# Rate equation for optical pumping of an alkali ground state

## 1. Conventions and premises

I derive the equation of motion for the spin polarization of an alkali atom that absorbs D1 light. The ground level is $^2S_{1/2}$, with electron spin $\mathbf S$ and nuclear spin $\mathbf I$, and the excited level is $^2P_{1/2}$. Angular momenta are in units of $\hbar$, the total spin is $\mathbf F=\mathbf I+\mathbf S$, and the light travels along $+z$. The ground-level density matrix $\rho$ acts on $2(2I+1)$ states and has unit trace. The electron polarization is

$$P=2\langle S_z\rangle .$$

I write the light field as the real part of $E_0\,\mathbf e\,e^{-i\omega t}$, with $\mathbf e$ a transverse complex unit vector, and define the mean photon spin $s$ by $s\,\hat{\mathbf z}=i\,\mathbf e\times\mathbf e^*$. With $x$ and $y$ along the axes of the polarization ellipse, $\mathbf e=(\cos\chi,\ i\sin\chi,\ 0)$ and $s=\sin2\chi$. Thus $s=\pm1$ for $\sigma^\pm$ light and $s=0$ for linear polarization, and the fractions of $\sigma^\pm$ photons are $(1\pm s)/2$.

My premises are these.

1. **Broad line, weak light.** The light drives an electric dipole transition at the centre of a symmetric line, so I include no light shift. The line width is large compared with the hyperfine splittings of both levels, and I treat absorption as a sudden event that acts on the electron and leaves the nucleus alone. The stay in the excited level is short compared with the time between absorptions, and I drop the excited population and stimulated emission.
2. **Mixing and quenching.** Buffer gas collisions randomize the electronic angular momentum of the excited atom and return the atom to the ground level without radiation, with its electron unpolarized. The excursion is short compared with the hyperfine period of the excited level, and I take the nuclear state to be unchanged by it.
3. **Electron relaxation.** At a rate $G$, sudden collisions randomize the ground-state electron spin and leave the nucleus alone.
4. **Spin exchange.** At a rate $K$, an atom swaps its electron spin state with that of another, uncorrelated atom of the vapour. Both nuclei are left alone.
5. **Wall.** At a rate $\Gamma$, the wall replaces an atom by one whose electron and nucleus are both unpolarized.
6. **Uniformity and axial symmetry.** The cell is optically thin, and a single $\rho$ describes the whole vapour. There is no magnetic field, so the ground-level Hamiltonian is $H=a\,\mathbf I\cdot\mathbf S$ with $a\neq0$. The initial state commutes with $F_z$. All the processes are symmetric about $z$, so $\rho$ continues to commute with $F_z$ and the mean spin stays along $z$.
7. **Fast exchange.** From Section 5 on, the hyperfine frequency and $K$ are large compared with the rates of pumping, electron relaxation and wall loss. I take the limit in which $\rho$ is at each moment stationary under hyperfine coupling and exchange, while the slower processes move it along the family of such states.

## 2. Absorption by a polarized atom

Both levels have electronic angular momentum $1/2$. By the Wigner–Eckart theorem, the matrix of the dipole operator between them is proportional to the spin-$1/2$ matrices. If I label the two excited sublevels in the same way as the two ground sublevels, the operator that excites the atom is

$$D=2\sqrt R\;\mathbf e\cdot\mathbf S ,$$

where the constant $R$ collects the reduced matrix element, the light intensity and the line shape. I normalize $D$ so that the golden-rule absorption rate is $\mathrm{Tr}(D\rho D^\dagger)$. By premise 1, $D$ is the identity on the nucleus.

For spin $1/2$ and any two vectors $\mathbf u$ and $\mathbf v$,

$$(\mathbf u\cdot\mathbf S)(\mathbf v\cdot\mathbf S)=\tfrac14\,\mathbf u\cdot\mathbf v+\tfrac i2(\mathbf u\times\mathbf v)\cdot\mathbf S .$$

I put $\mathbf u=\mathbf e^*$ and $\mathbf v=\mathbf e$ and use $i\,\mathbf e^*\times\mathbf e=-s\,\hat{\mathbf z}$. The absorption operator is then

$$A=D^\dagger D=R\,(1-2sS_z). \tag{1}$$

For $s=1$ it equals $2R$ on the state $m_S=-1/2$ and vanishes on $m_S=+1/2$, because the excited level has no sublevel with projection $3/2$. The mean rate at which an atom absorbs photons is

$$\mathrm{Tr}(A\rho)=R\,(1-sP). \tag{2}$$

Setting $P=0$ identifies $R$ as the absorption rate of an unpolarized atom. Hence $R=\sigma\Phi$, where $\sigma$ is the cross section of such an atom and $\Phi$ is the photon flux. For a number density $N$ the absorption coefficient of the vapour is $N\sigma(1-sP)$: polarization along the photon spin makes the vapour more transparent.

## 3. The pumping cycle

The identity and the three components of $\mathbf S$ span the operators of the electron spin, so I can write

$$\rho=\varphi+\boldsymbol\Theta\cdot\mathbf S,\qquad \varphi=\tfrac12\,\mathrm{Tr}_e\,\rho ,$$

where $\varphi$ and $\boldsymbol\Theta$ act on the nucleus and $\mathrm{Tr}_e$ is the trace over the electron. Read as an operator on the full space, $\varphi$ is the state with the same nuclear part as $\rho$ and an unpolarized electron.

**Removal.** Absorption takes atoms out of the ground level according to $\dot\rho=-\tfrac12\{A,\rho\}$. The anticommutator $\{S_i,S_j\}=\delta_{ij}/2$ gives $\tfrac12\{S_z,\rho\}=\varphi S_z+\Theta_z/4$, and therefore

$$\dot\rho\,\big|_{\rm out}=-R\rho+2Rs\,\varphi S_z+\tfrac12Rs\,\Theta_z .$$

**Return.** The excited level is fed at the rate $D\rho D^\dagger$. By premise 2 the nuclear part of this operator survives and its electronic part is replaced by half the identity. Since $D$ acts on the electron, I may cycle it under $\mathrm{Tr}_e$. With $\mathrm{Tr}_e(S_z\rho)=\Theta_z/2$ I get

$$\dot\rho\,\big|_{\rm in}=\tfrac12\,\mathrm{Tr}_e(A\rho)=R\varphi-\tfrac12Rs\,\Theta_z .$$

The terms in $\Theta_z$ cancel in the sum, which leaves

$$\dot\rho\,\big|_{\rm light}=R\,\big[\varphi\,(1+2sS_z)-\rho\big]. \tag{3}$$

To read this result I define the map

$$M_p\,\rho=\varphi\,(1+2pS_z)=(\mathrm{Tr}_e\,\rho)\otimes\tfrac12(1+2pS_z).$$

It keeps the nuclear state and replaces the electron by one of polarization $p$. Equation (3) says that the whole cycle of absorption, mixing and quenching amounts to the replacement $M_s$ at the rate $R$.

Premises 3 and 4 describe replacements of the same kind. Electron relaxation supplies an electron with $p=0$. Exchange supplies an electron drawn from the vapour, with $p=P$. The wall supplies the fully mixed state $\rho_0$, which is the identity divided by $2(2I+1)$. Adding the rates of these independent processes gives the master equation

$$\dot\rho=-\frac i\hbar[H,\rho]+K(M_P\rho-\rho)+R(M_s\rho-\rho)+G(M_0\rho-\rho)+\Gamma(\rho_0-\rho). \tag{4}$$

Each term has zero trace, so the normalization of $\rho$ is preserved.

## 4. Balance of angular momentum

I multiply Eq. (4) by $F_z$ and take the trace. The hyperfine term drops out because $\mathbf I\cdot\mathbf S$ commutes with $F_z$. A replacement leaves $\langle I_z\rangle$ unchanged and sets the electron spin to $p/2$, so

$$\mathrm{Tr}\big[F_z(M_p\rho-\rho)\big]=\frac p2-\langle S_z\rangle .$$

For exchange, $p=P$ and this vanishes: exchange conserves the total spin of the vapour. The wall term gives $-\Gamma\langle F_z\rangle$, because $\mathrm{Tr}(F_z\rho_0)=0$. What remains is

$$\frac{d\langle F_z\rangle}{dt}=R\Big(\frac s2-\langle S_z\rangle\Big)-G\langle S_z\rangle-\Gamma\langle F_z\rangle . \tag{5}$$

I can recover the pumping term by counting photons. By Eq. (1), $\sigma^+$ photons are absorbed at the rate $R(1+s)(1-P)/2$. Each takes an electron from $m_S=-1/2$ and returns it with mean spin zero, a gain of $1/2$. Of the unit of angular momentum that the photon brought, the other half is lost in the mixing collisions. Likewise $\sigma^-$ photons are absorbed at the rate $R(1-s)(1+P)/2$, each with a gain of $-1/2$. The net gain is

$$\frac R4\big[(1+s)(1-P)-(1-s)(1+P)\big]=\frac R2\,(s-P),$$

as in Eq. (5), and the two absorption rates add up to Eq. (2).

**No nuclear spin.** For $I=0$ I have $F_z=S_z$, and $\Gamma$ simply adds to $G$. Absorbing it into $G$, I obtain

$$\frac{d\langle S_z\rangle}{dt}=R\Big(\frac s2-\langle S_z\rangle\Big)-G\langle S_z\rangle . \tag{6}$$

This equation is linear. Its solution is $P(t)=P_\infty+[P(0)-P_\infty]\,e^{-(R+G)t}$, with

$$P_\infty=\frac{sR}{R+G}. \tag{7}$$

**Any nuclear spin, with $\Gamma=0$.** In a steady state the left side of Eq. (5) vanishes, and the right side contains $\langle S_z\rangle$ but not $\langle I_z\rangle$. Equation (7) therefore holds for every $I$ and every $K$. The steady absorption, relative to that of unpolarized atoms, is $1-s^2R/(R+G)$.

For the time dependence, or for the steady state with $\Gamma\neq0$, Eq. (5) contains two unknowns. I need a relation between $\langle F_z\rangle$ and $\langle S_z\rangle$, and premise 7 provides it.

## 5. The spin-temperature state

The states that are stationary under the two fast terms of Eq. (4) satisfy

$$-\frac i\hbar[H,\rho]+K(M_P\rho-\rho)=0. \tag{8}$$

I first look for states on which each term vanishes separately. The exchange term vanishes if $\rho$ is the product of a nuclear state and the electron state $\tfrac12(1+2PS_z)$. By axial symmetry the nuclear state is diagonal in $m_I$, with populations that I call $w_m$. The Hamiltonian contains

$$\mathbf I\cdot\mathbf S=I_zS_z+\tfrac12(I_+S_-+I_-S_+),$$

which connects $|m,\uparrow\rangle$ with $|m+1,\downarrow\rangle$. A diagonal $\rho$ commutes with $H$ if and only if each such pair is equally populated:

$$w_m\,(1+P)=w_{m+1}\,(1-P).$$

The ratio $w_{m+1}/w_m$ is thus independent of $m$, and it equals the ratio of the two electron populations. Calling it $e^\beta$, I have

$$\rho_\beta=\frac{e^{\beta I_z}\,e^{\beta S_z}}{\mathrm{Tr}\,e^{\beta F_z}},\qquad P=\tanh\frac\beta2 . \tag{9}$$

This is the spin-temperature state, and $\beta$ is the dimensionless inverse spin temperature. The fully polarized states are its limits for $\beta\to\pm\infty$.

Next I show that Eq. (8) has no other solution with $|P|<1$. Let $\rho$ be a solution, take the $\rho_\beta$ with the same $P$, and define the inner product $(X,Y)=\mathrm{Tr}(X^\dagger\rho_\beta^{-1}Y)$. If $\rho_n$ is the nuclear factor of $\rho_\beta$, the electron factor cancels in

$$(X,M_PY)=\mathrm{Tr}_n\big[(\mathrm{Tr}_eX)^\dagger\,\rho_n^{-1}\,\mathrm{Tr}_eY\big]=(M_PX,Y),$$

where $\mathrm{Tr}_n$ is the trace over the nucleus. Together with $M_P^2=M_P$, this makes $M_P$ an orthogonal projector. Because $\rho_\beta$ commutes with $H$, each of the two terms of $(\rho,[H,\rho])$ is the trace of a product of two Hermitian operators, and so is real. The real part of the inner product of $\rho$ with Eq. (8) is therefore

$$-K\,\|\rho-M_P\rho\|^2=0 .$$

The exchange term must vanish by itself, and by Eq. (8) so must the commutator. That is the case already solved, so $\rho=\rho_\beta$.

## 6. The slowing-down factor

I abbreviate $n=2I+1$. The nuclear partition sum is a geometric series,

$$Z_I=\sum_{m=-I}^{I}e^{\beta m}=\frac{\sinh(n\beta/2)}{\sinh(\beta/2)},$$

and its logarithmic derivative is

$$\langle I_z\rangle=\frac n2\coth\frac{n\beta}2-\frac12\coth\frac\beta2 .$$

I define the slowing-down factor as the ratio of total spin to electron spin:

$$q=\frac{\langle F_z\rangle}{\langle S_z\rangle}=1+\frac{n\coth(n\beta/2)-\coth(\beta/2)}{\tanh(\beta/2)} . \tag{10}$$

It is even in $\beta$, and hence an even function of $P$.

For small $\beta$ I use $\coth x=1/x+x/3+O(x^3)$. The poles in the numerator cancel and leave $(n^2-1)\beta/6$, while the denominator tends to $\beta/2$. For $\beta\to\infty$ all three hyperbolic functions tend to 1. Since $n^2-1=4I(I+1)$, the two limits are

$$q(0)=1+\frac{4I(I+1)}3,\qquad q(1)=2I+1 . \tag{11}$$

Because $q$ depends on $P$, a change of total spin is related to a change of electron spin by a second factor,

$$q_d=\frac{d\langle F_z\rangle}{d\langle S_z\rangle}=\frac{d(qP)}{dP}=q+P\,\frac{dq}{dP}.$$

The derivative $d\langle I_z\rangle/d\beta$ is the variance of $I_z$, and $dP/d\beta=(1-P^2)/2$. Hence

$$q_d=1+\frac{4\,\mathrm{Var}(I_z)}{1-P^2}=1+\cosh^2\frac\beta2\left[\frac1{\sinh^2(\beta/2)}-\frac{n^2}{\sinh^2(n\beta/2)}\right]. \tag{12}$$

The first form shows that $q_d\ge1$, so $\langle F_z\rangle$ increases strictly with $P$ and determines it. At $P=0$ the two factors coincide. For $\beta\to\infty$ and $I\ge1/2$, the first term in the bracket contributes 1 and the second contributes zero, so $q_d\to2$ for every such $I$.

The value 2 also follows from counting states. To first order in $e^{-\beta}$, the atoms missing from $|I,\uparrow\rangle$ are shared equally between $|I,\downarrow\rangle$ and $|I-1,\uparrow\rangle$. Both states lack one unit of $F_z$, and one of the two has its electron reversed. The deficit of total spin is thus twice the deficit of electron spin.

## 7. The rate equation with nuclear spin

Substituting $\langle S_z\rangle=\langle F_z\rangle/q$ closes Eq. (5):

$$\boxed{\ \frac{d\langle F_z\rangle}{dt}=\frac{sR}2-\left[\frac{R+G}{q(P)}+\Gamma\right]\langle F_z\rangle\ } \tag{13}$$

The rate $R+G$ of Eq. (6) has become $(R+G)/q$. The light and the collisions act on the electron, which holds the fraction $1/q$ of the total spin. The wall of premise 5 acts on all of the spin, and its rate is not divided by $q$. A wall that randomized the electron and left the nucleus alone would have the form of premise 3 and would be counted in $G$.

With $\langle F_z\rangle=qP/2$, the same equation in terms of the polarization reads

$$q_d(P)\,\frac{dP}{dt}=sR-\big[R+G+q(P)\,\Gamma\big]P . \tag{14}$$

**Steady state.** The right side of Eq. (14) has the slope $-(R+G)-\Gamma q_d$, which is negative. It is non-negative at $P=-1$ and non-positive at $P=1$. It therefore has a single zero, which $P$ approaches monotonically, and this zero satisfies

$$P_\infty=\frac{sR}{R+G+q(P_\infty)\,\Gamma}. \tag{15}$$

For $\Gamma=0$ this is Eq. (7). Integrating Eq. (14) from an unpolarized start gives the time needed to reach a polarization $P$ between zero and $P_\infty$:

$$t(P)=\int_0^P\frac{q_d(P')\,dP'}{sR-[R+G+q(P')\,\Gamma]\,P'} . \tag{16}$$

**Small departures.** I put $P=P_\infty+\delta P$ in Eq. (14) and keep the first order in $\delta P$. The departure decays exponentially at the rate

$$\gamma=\frac{R+G}{q_d(P_\infty)}+\Gamma . \tag{17}$$

So $(R+G)/q$ is the coefficient of the total spin in the balance (13), while $(R+G)/q_d$ governs the return to the steady state. At low polarization both $q$ and $q_d$ equal $q(0)$ up to terms of order $P^2$. To first order in $P$ the whole transient is then a single exponential of rate $(R+G)/q(0)+\Gamma$. For $|P_\infty|\to1$ and $I\ge1/2$, the rate $\gamma$ tends to $(R+G)/2+\Gamma$.

**Photon cost.** For $s=1$ and $G=\Gamma=0$, Eq. (14) becomes $d(qP)/dt=R(1-P)$, which is the absorption rate (2). Taking an atom from $P=0$ to $P=1$ therefore costs on average $q(1)=2I+1$ photons.

Equations (2) and (5) to (7) rest on premises 1 to 6. Equations (13) to (17) need premise 7 as well.

## 8. Numerical illustration: a model of sodium vapour with wall relaxation

I take a model of sodium vapour that obeys premises 1 to 7, pumped at 589.6 nm by $\sigma^+$ light ($s=1$) of intensity 0.3 mW/cm². The following parameters are assumed, so the results belong to the model:

- nuclear spin $I$ = 1.5;
- cross section of an unpolarized atom, $\sigma$ = 1.0 × 10⁻¹³ cm²;
- electron relaxation rate $G$ = 10 s⁻¹;
- wall rate $\Gamma$ = 5 s⁻¹.

In the limits of a thin cell and fast exchange, neither $N$ nor $K$ enters the polarization.

For $I=3/2$ the partition sum factorizes as $Z_I=4\cosh(\beta/2)\cosh\beta$. Its logarithmic derivative gives $2\langle I_z\rangle=\tanh(\beta/2)+2\tanh\beta$. With $\tanh\beta=2P/(1+P^2)$ I find

$$q=2+\frac4{1+P^2},\qquad q_d=2+\frac{4(1-P^2)}{(1+P^2)^2}.$$

As $P$ goes from 0 to 1, $q$ falls from 6 to 4 and $q_d$ falls from 6 to 2. Equation (15) becomes the cubic

$$(R+G+2\Gamma)\,P_\infty^3-sR\,P_\infty^2+(R+G+6\Gamma)\,P_\infty-sR=0 .$$

The photon energy $hc/\lambda$ is 2.10 eV. Dividing the intensity by it gives a flux $\Phi$ of 8.90 × 10¹⁴ cm⁻² s⁻¹, so $R=\sigma\Phi$ is 89.0 s⁻¹. The root of the cubic between 0 and 1 is $P_\infty$ = 0.729, at which $q$ = 4.61 and $q_d$ = 2.80.

Without the wall, Eq. (7) would give a polarization of 0.899. The wall enters the denominator of Eq. (15) as $q\Gamma$ = 23.1 s⁻¹, which exceeds $G$ although $\Gamma$ is smaller than $G$. It accounts for the fraction $q\Gamma/(G+q\Gamma)$ = 0.697 of the spin lost to relaxation.

The rates of the model are as follows.

| Quantity | Expression | Value (s⁻¹) |
|---|---|---|
| Coefficient in Eq. (13) at the start of pumping | $(R+G)/6+\Gamma$ | 21.5 |
| Coefficient in Eq. (13) in the steady state | $(R+G)/q+\Gamma$ | 26.5 |
| Decay of a small departure from the steady state | $(R+G)/q_d+\Gamma$ | 40.4 |
| Decay of a small polarization in the dark | $G/6+\Gamma$ | 6.67 |

By Eq. (16), an initially unpolarized vapour reaches nine tenths of $P_\infty$ after 82.9 ms. This is longer than the time $(\ln10)/\gamma$ = 57.0 ms that a single exponential at the final rate would take.

The plot below shows $t(P)$ from Eq. (16) for $I=3/2$, $s=1$, $R$ = 89.0 s⁻¹, $G$ = 10 s⁻¹ and $\Gamma$ = 5 s⁻¹, together with the times taken by two single exponentials that rise to the same $P_\infty$. At low polarization the vapour stays close to the slower one, of rate $(R+G)/6+\Gamma$, and it then pulls ahead as $q_d$ falls. It reaches every polarization later than the exponential of rate $\gamma$, because $q_d$ exceeds its steady value throughout the rise.

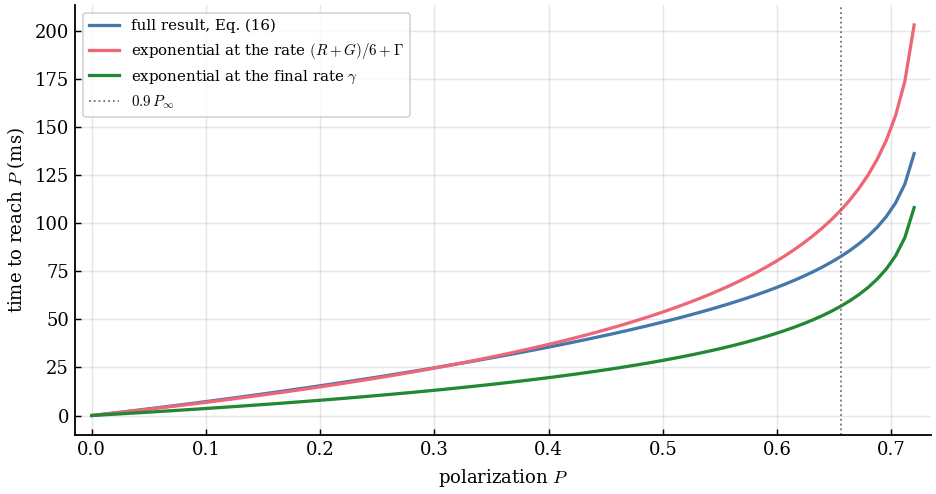

In the steady state the absorption has fallen to the fraction $1-sP_\infty$ = 0.271 of its unpolarized value, and each atom absorbs 24.1 photons per second. Each photon leaves half a unit of spin in the atom, so the light supplies 12.1 units of $\hbar$ per atom per second. The collisions and the wall remove $(G+q\Gamma)P_\infty/2$, which is the same 12.1 units per second.